# How far does the parabola reach?

**Problem.** An electron in silicon is pressed against an ideal hard wall by a uniform field $F$. Close to the wall, its density $f^2$ is approximately $f'(0)^2z^2$, with the same prefactor in every subband. An interface perturbation reaches two atomic layers deep, $z=0.27$ nm. Up to what field is the formula good to 5 % throughout that depth, for all three subbands drawn? The curves A, B and C, calculated from Airy functions, are the subbands in unstated order.

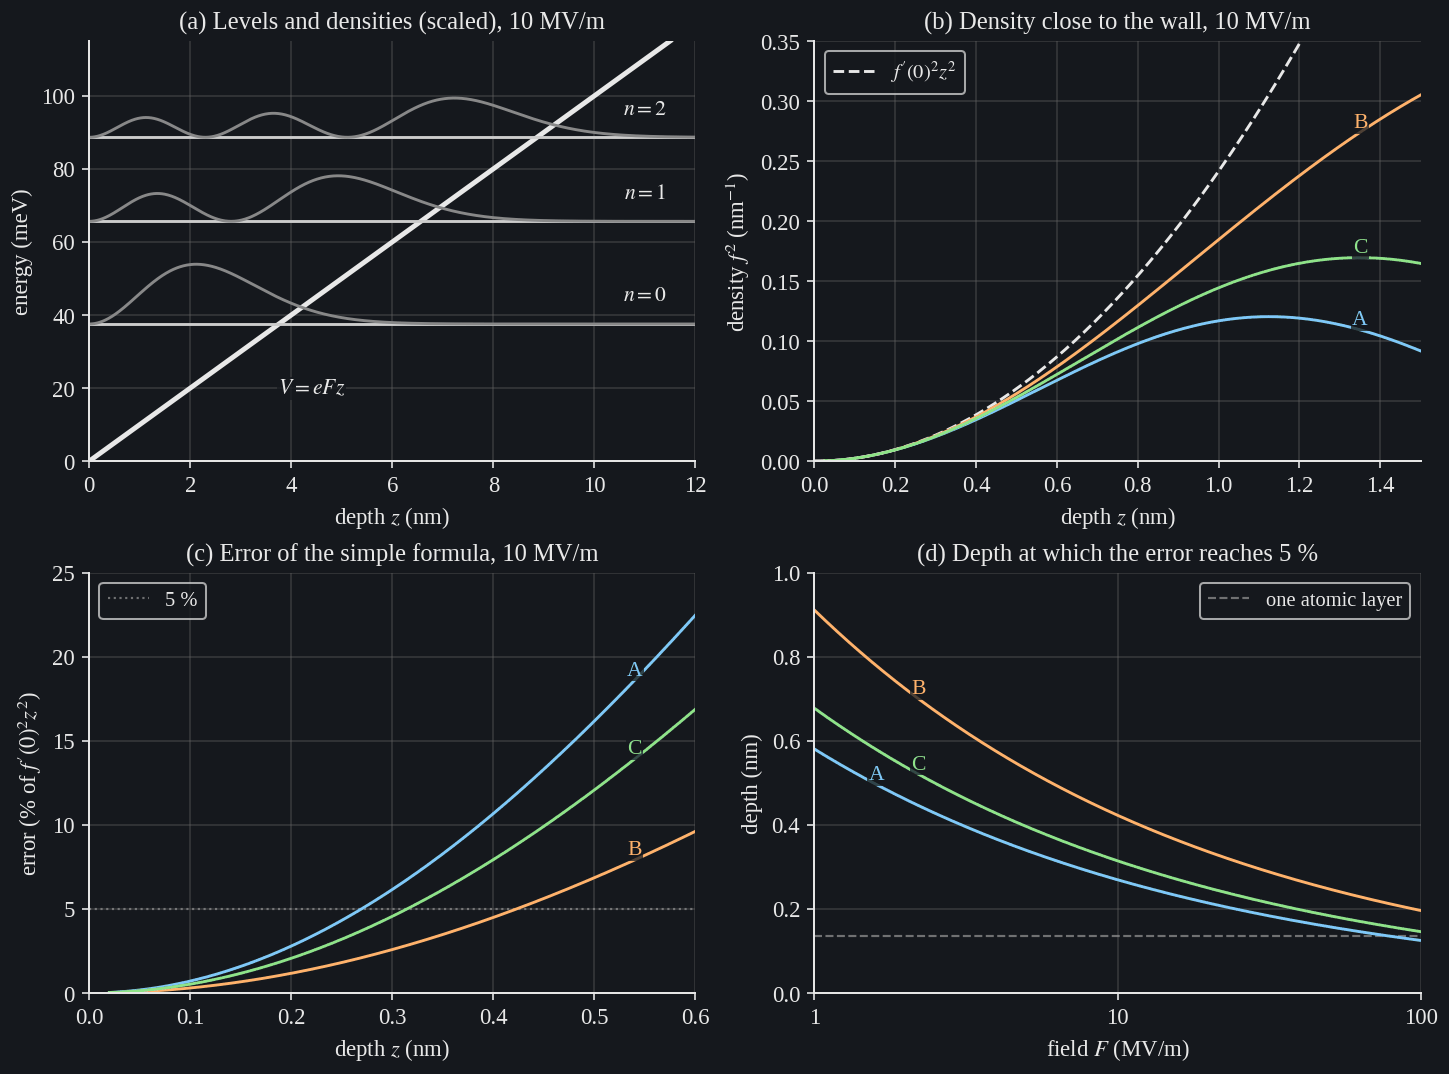

**Solution.**

1. *Find the critical subband.* The envelope bends away from its initial slope at a rate set by its energy $E$. The leading relative error is $Ez^2/3K$, with $K=\hbar^2/2m=41.4$ meV nm². The highest level in (a) therefore owns the steepest curve in (c). Note its letter.

2. *Read its one-layer limit.* In (d), find the field at which that letter's curve crosses the dashed line.

3. *Go to two layers.* Every length in this well scales as $F^{-1/3}$, so doubling the depth divides the permitted field by $2^3=8$.

**Answer.** The formula holds up to about 10 MV/m. Panel (c), drawn at that field, confirms it: the steepest curve meets the 5 % line near 0.27 nm. If only $n=0$ is occupied, its curve in (d) extends the range to nearly 40 MV/m.